# The sealed surface in the Smith integral

**Problem.** Antimony for a buried layer is predeposited at surface concentration $C_s$ (diffusivity $D_1$, time $t_1$) and driven in at 1200 °C ($D_2$, $t_2$). Locate the assumption of a sealed surface, derive the first correction for surface loss, and evaluate it.

**Premises.** The wafer fills $x\ge0$, is initially free of antimony and has a stationary surface. The diffusivity is constant within each step. Write $a=D_1t_1$, $s=D_2t_2$, $U=\sqrt{a/s}$, and $\tau=D_2t$ during the drive-in.

**1. Where the assumption enters**

Predeposition leaves

$$C_s\,\mathrm{erfc}\frac{x}{2\sqrt a}=\frac{2C_s}{\pi}\int_0^\infty\frac{e^{-x^2(1+w^2)/4a}}{1+w^2}\,dw .$$

Sealing means $\partial_xC=0$ at $x=0$. This permits an even continuation to $x<0$, which the integral supplies, followed by free diffusion. Each Gaussian then has its variance multiplied by $p=1+(1+w^2)s/a$ and its height by $p^{-1/2}$. Substituting $z=w/\sqrt p$ gives the Smith integral:

$$C_0(x)=\frac{2C_s}{\pi}\int_0^U\frac{e^{-b(1+z^2)}}{1+z^2}\,dz,\qquad b=\frac{x^2}{4(a+s)} .$$

The surface value during the drive-in is $c_0(\tau)=(2C_s/\pi)\arctan\sqrt{a/\tau}$, and the dose stays at $Q_0=2C_s\sqrt{a/\pi}$.

**2. Dropping it**

Let antimony escape with flux $vc$, where $c$ is the surface concentration and $v$ a constant velocity. Then $\partial_xC=kc$ at $x=0$, with $k=v/D_2$. Each interval $d\tau'$ removes a dose $kc\,d\tau'$, and this deficit spreads as a half-Gaussian. Superposition at the surface gives

$$c=c_0-kJc,\qquad (Jf)(\tau)=\int_0^\tau\frac{f(\tau')\,d\tau'}{\sqrt{\pi(\tau-\tau')}} .$$

To first order in $H=k\sqrt s=v\sqrt{t_2/D_2}$, the correction is $c_1=-kJc_0$. Integration by parts yields

$$\int_0^s\frac{\arctan\sqrt{a/\tau}}{\sqrt{s-\tau}}\,d\tau=\pi\sqrt s-\sqrt a\int_0^s\sqrt{\frac{s-\tau}{\tau}}\,\frac{d\tau}{\tau+a}.$$

With $\tau=s\sin^2\theta$, the last integral is $\pi(\sqrt{1+s/a}-1)$. At the end of the drive-in, therefore,

$$\boxed{\frac{c_1}{c_0}=-\sqrt\pi\,H\,\frac{1+U-\sqrt{1+U^2}}{\arctan U}}$$

The first-order dose change is $Q_1=-k\int_0^s c_0\,d\tau$. Integrating by parts again,

$$\frac{Q_1}{Q_0}=-\frac{H}{\sqrt\pi}\left[1+\frac{\arctan U}{U}-U\arctan\frac1U\right].$$

**3. Bounding the remainder**

One iteration gives $c=c_0+c_1+k^2J^2c$. Exchanging the order of integration shows that $J^2c=\int_0^\tau c\,d\tau'$. The maximum principle gives $c\ge0$, so $c=c_0-kJc\le c_0$. Hence, at $\tau=s$,

$$0\le c-(c_0+c_1)\le k|Q_1| .$$

**4. Size**

Take $t_1$ = 3600 s and $t_2$ = 14400 s. The assumed model parameters are $C_s$ = 3 × 10¹⁹ cm⁻³, $D_1$ = 2 × 10⁻¹⁴ cm²/s and, at 1200 °C, $D_2$ = 2 × 10⁻¹³ cm²/s and $v$ = 2 × 10⁻¹⁰ cm/s. They give $U$ = 0.158 and $H$ = 0.0537.

| Quantity | Sealed | With first correction | Decrease |
|---|---|---|---|
| Surface concentration (cm⁻³) | 2.99 × 10¹⁸ | 2.73 × 10¹⁸ | 8.8% |
| Dose (cm⁻²) | 2.87 × 10¹⁴ | 2.72 × 10¹⁴ | 5.4% |

In this model the surface concentration falls by a larger fraction than the dose. All higher orders together restore at most 0.51% of $c_0$, less than a tenth of the first correction.

The escape velocity $v$ is varied in the figure, which shows $c/c_0$ at the end of the drive-in for fixed $U$ = 0.158, $D_2$ = 2 × 10⁻¹³ cm²/s and $t_2$ = 14400 s. The full solution with $\partial_xC=kc$ at the surface, evaluated numerically, lies between the straight line of the first correction and the upper bound on the remainder. The gap between these two grows as $v^2$: they nearly coincide at the assumed $v$ = 2 × 10⁻¹⁰ cm/s, while at larger $v$ the first correction increasingly overstates the loss.

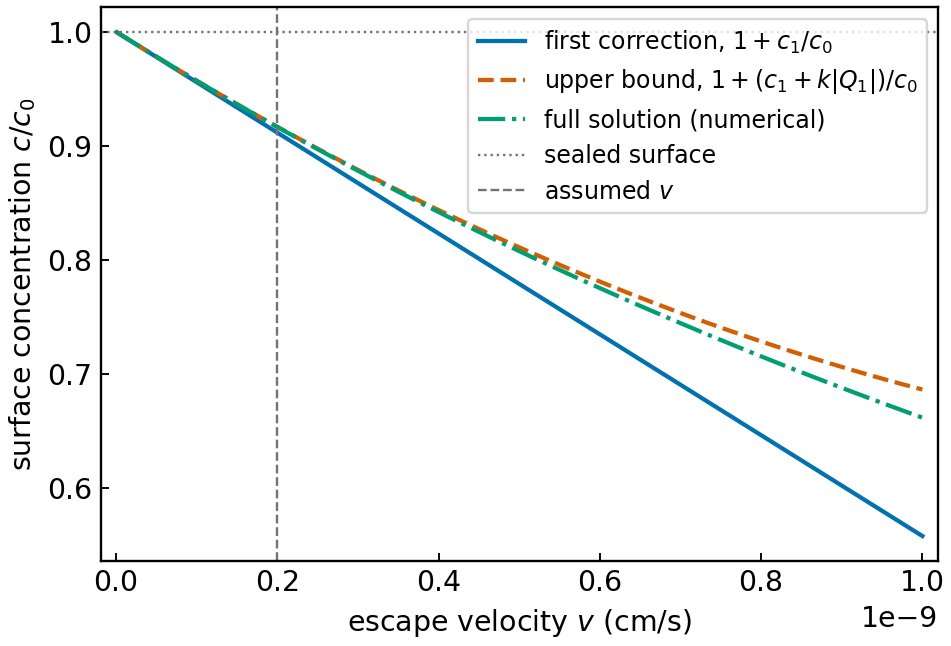

Since $|c_1|$ is proportional to $v$ and bounds the full decrease, the surface concentration stays within 1% of the Smith value for $v$ up to about 2.3 × 10⁻¹¹ cm/s.